## Generalised Planck emission from one pair of levels

Let a semiconductor have a uniform temperature $T$ and a uniform quasi-Fermi splitting $M=F_c-F_v$. Light is absorbed and emitted only by pairs of levels whose lower level is filled according to $F_v$ and whose upper level is filled according to $F_c$. The photon flux per area and photon energy that one face emits into a vacuum hemisphere is

$$\Phi(E)=A(E)\,\frac{2\pi E^2}{h^3c^2}\,\frac{1}{e^{(E-M)/kT}-1},\qquad M<E .$$

Here $A(E)$ is the absorptivity of that face, averaged over both polarisations and over directions with weight $\cos\theta$. It is a net quantity: absorption minus stimulated emission, taken in the excited state. The model below is an idealised wafer with the band gap of silicon. It has two electron levels and one phonon mode, and it yields both sides of this equation separately.

### The model

A lower level $E_v$ and an upper level $E_c$ have independent occupations

$$f_v=\frac{1}{e^{(E_v-F_v)/kT}+1},\qquad f_c=\frac{1}{e^{(E_c-F_c)/kT}+1},\qquad F_c-F_v=M .$$

The gap is indirect, so a phonon of energy $\varepsilon$ takes part. The downward transition emits a photon and a phonon; the upward transition absorbs both. Energy conservation gives $E_c-E_v=E+\varepsilon$. The phonon mode is in equilibrium at $T$, with occupation $m=1/(e^{\varepsilon/kT}-1)$. Pairs with other separations act at other photon energies, and the calculation repeats energy by energy.

Let $N$ be the photon number per mode on a ray and $s$ the path length inside the wafer. The golden rule gives both directions the same coupling $G$ per length, so

$$\frac{dN}{ds}=u\,(N+1)-w\,N,$$

$$u=G(m+1)f_c(1-f_v),\qquad w=G\,m\,f_v(1-f_c).$$

The wafer has thickness $d$ and refractive index $n$. Its front coating transmits every ray between vacuum and wafer that Snell's law permits, and its rear face is a perfect specular mirror. Phases between rays are ignored.

### Solution along one ray

Three ratios follow from the occupations:

$$\frac{f_c}{1-f_c}=e^{-(E_c-F_c)/kT},\qquad \frac{1-f_v}{f_v}=e^{-(F_v-E_v)/kT},\qquad \frac{m+1}{m}=e^{\varepsilon/kT}.$$

Their product is

$$\frac{u}{w}=e^{(M-E_c+E_v+\varepsilon)/kT}=e^{(M-E)/kT}.$$

The phonon energy has cancelled. With the net absorption coefficient $\alpha=w-u$, which is positive for $M<E$, the ray equation becomes

$$\frac{dN}{ds}=\alpha\,(N_M-N),\qquad N_M=\frac{u}{w-u}=\frac{1}{e^{(E-M)/kT}-1}.$$

A ray that leaves at angle $\theta$ entered through the front face, met the mirror and returned. Its internal path is $\ell=2d/\cos\theta'$, with $\sin\theta=n\sin\theta'$. If it entered with photon number $N_{\rm in}$, it leaves with

$$N_{\rm out}=N_{\rm in}e^{-\alpha\ell}+N_M\left(1-e^{-\alpha\ell}\right).$$

The first term defines the absorptivity $a(\theta)=1-e^{-\alpha\ell}$. The second is the wafer's own emission, $a(\theta)N_M$.

### Sum over the hemisphere

Vacuum holds $2E^2/(h^3c^3)$ photon modes per volume, energy and solid angle, both polarisations included. They cross the face with normal velocity $c\cos\theta$. Hence

$$\Phi=\frac{2E^2}{h^3c^2}\,2\pi\int_0^{\pi/2}a(\theta)N_M\cos\theta\sin\theta\,d\theta
=A\,\frac{2\pi E^2}{h^3c^2}\,N_M,$$

$$A=2\int_0^{\pi/2}a(\theta)\cos\theta\sin\theta\,d\theta .$$

This is the general formula. For the closed form of $A$, put $v=\cos\theta'$. Snell's law turns $\cos\theta\sin\theta\,d\theta$ into $-n^2v\,dv$, and $v$ runs from 1 down to $v_c=\sqrt{1-1/n^2}$. With $\tau=2\alpha d$ and $E_3(\tau)=\int_0^1 v\,e^{-\tau/v}dv$,

$$A=1-2n^2\left[E_3(\tau)-v_c^2\,E_3(\tau/v_c)\right].$$

### Numbers

The level separation is set to the compiled silicon gap, 1.12 eV at 300 K (Wing 2021). The other model parameters are assumed: $\varepsilon=$ 60 meV, $F_v-E_v=$ 0.22 eV, $n=$ 3.5 and $G=$ 10 cm$^{-1}$. The thickness is 0.18 mm. The photon energy is then $E=$ 1.06 eV. The splitting is assumed to be 0.70 eV, and a poorer region of the wafer is assigned 0.66 eV. The last row assumes a strong excitation that lifts $F_c$ above $E_c$. All results are the model's.

| $M$ (eV) | $A$ | $N_M$ | $\Phi$ (cm$^{-2}$ s$^{-1}$ eV$^{-1}$) |
|---|---|---|---|
| 0 | 0.039231 | 1.56 × 10⁻¹⁸ | 6790 |
| 0.66 | 0.039227 | 1.91 × 10⁻⁷ | 8.31 × 10¹⁴ |
| 0.70 | 0.039214 | 8.96 × 10⁻⁷ | 3.90 × 10¹⁵ |
| 1.00 | 7.3848 × 10⁻⁴ | 0.109 | 8.93 × 10¹⁸ |

The emission can also be summed without $N_M$ or $A$. Each path element $ds$ emits $u\,ds$ photons per mode, and the fraction $e^{-\alpha(\ell-s)}$ of them reaches the front face:

$$\Phi=\frac{4\pi E^2}{h^3c^2}\int_0^{\pi/2}\!\cos\theta\sin\theta\,d\theta\int_0^{\ell}u\,e^{-\alpha(\ell-s)}ds .$$

In units of cm$^{-2}$ s$^{-1}$ eV$^{-1}$, numerical integration at $M=$ 0.70 eV gives 3.90140 × 10¹⁵, against 3.90140 × 10¹⁵ from the general formula. At $M=$ 1.00 eV the two values are 8.92851 × 10¹⁸ and 8.92851 × 10¹⁸.

**Image contrast.** A ray returns to the front face at most $2d/\sqrt{n^2-1}$ from its entry point. Points farther than this from a border between two regions therefore emit with the $M$ of their own region. The flux ratio of the two regions is 4.6970, while $e^{\Delta M/kT}$ is 4.6986. The exact ratio contains the change of $A$ and the $-1$ in each Bose denominator as well.

**Which absorptivity.** At $M=$ 1.00 eV the upper level is empty with probability $1-f_c=$ 0.0205, and $u/w=$ 0.0982. Both effects lower $\alpha$. Inserting the absorptivity of the unexcited wafer would overstate the flux by a factor of 53.1.

Inserting the absorptivity of the unexcited wafer is compared here with the general formula as $M$ varies, at $E=$ 1.06 eV and $T=$ 300 K, with the other model parameters as in the table. The two fluxes coincide at small splitting and separate as $F_c$ approaches $E_c$, which it reaches at $M=$ 0.90 eV. Beyond that point the flux of the excited wafer levels off, while the flux computed with the unexcited absorptivity keeps rising steeply.

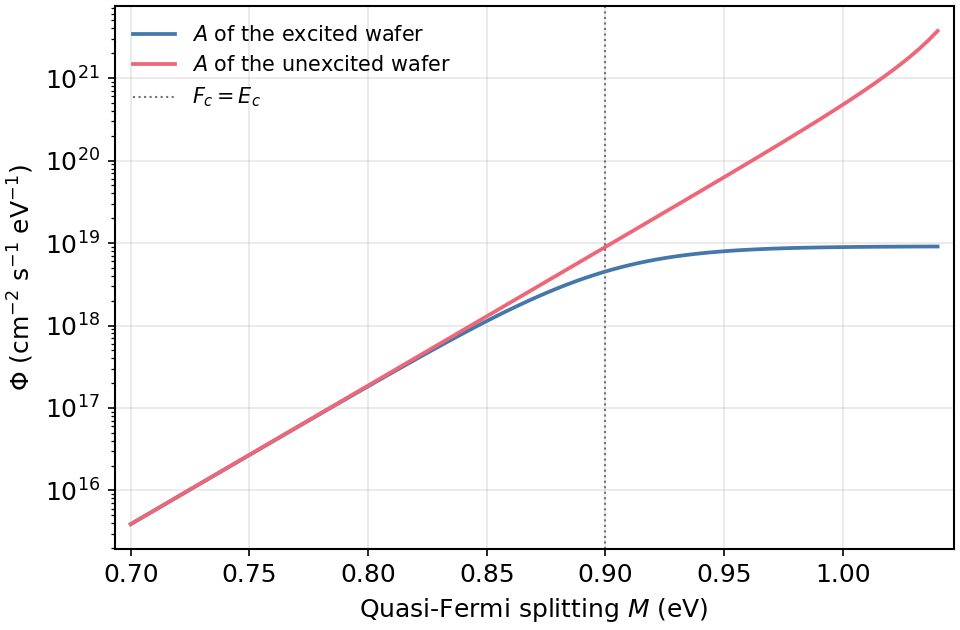

### Comparison with the general statement

In the model, $G$, $\varepsilon$, $n$, $d$ and the separate positions of $F_c$ and $F_v$ enter the flux through $A$ alone. The factor $N_M$ contains $E$, $M$ and $T$. The same division holds for many levels and for partly reflecting or scattering faces, by two steps.

1. Every pair with its lower level filled according to $F_v$ and its upper level according to $F_c$, with equilibrium phonons, obeys $u_i=w_i\,e^{(M-E)/kT}$. If the phonon is instead absorbed in the downward transition, then $E_c-E_v=E-\varepsilon$ and the phonon factor is $m/(m+1)$, which gives the same ratio. The sums over pairs keep this ratio, so $N=N_M$ is stationary everywhere in the wafer.

2. Let $S_{oi}$ be the probability that light in incoming vacuum mode $i$ leaves in outgoing mode $o$, with stimulated emission included. Let $e_o$ be the wafer's own emission into $o$. Linearity gives $N_o=\sum_iS_{oi}N_i+e_o$. If every incoming mode holds $N_M$, lossless interfaces keep $N=N_M$ throughout, and therefore

$$e_o=N_M\Big(1-\sum_iS_{oi}\Big).$$

For a reciprocal wafer, $\sum_iS_{oi}$ is the fraction of light sent in along the reversed mode $o$ that leaves again through any face. The bracket is thus the absorptivity for that reversed mode, and the hemisphere sum gives the general formula. In the model the sum has a single term, $e^{-\alpha\ell}$.

At $M=0$ the formula becomes Kirchhoff's law. With $A=1$ at all energies as well, the energy flux $\int_0^\infty E\,\Phi\,dE$ equals $\sigma T^4$.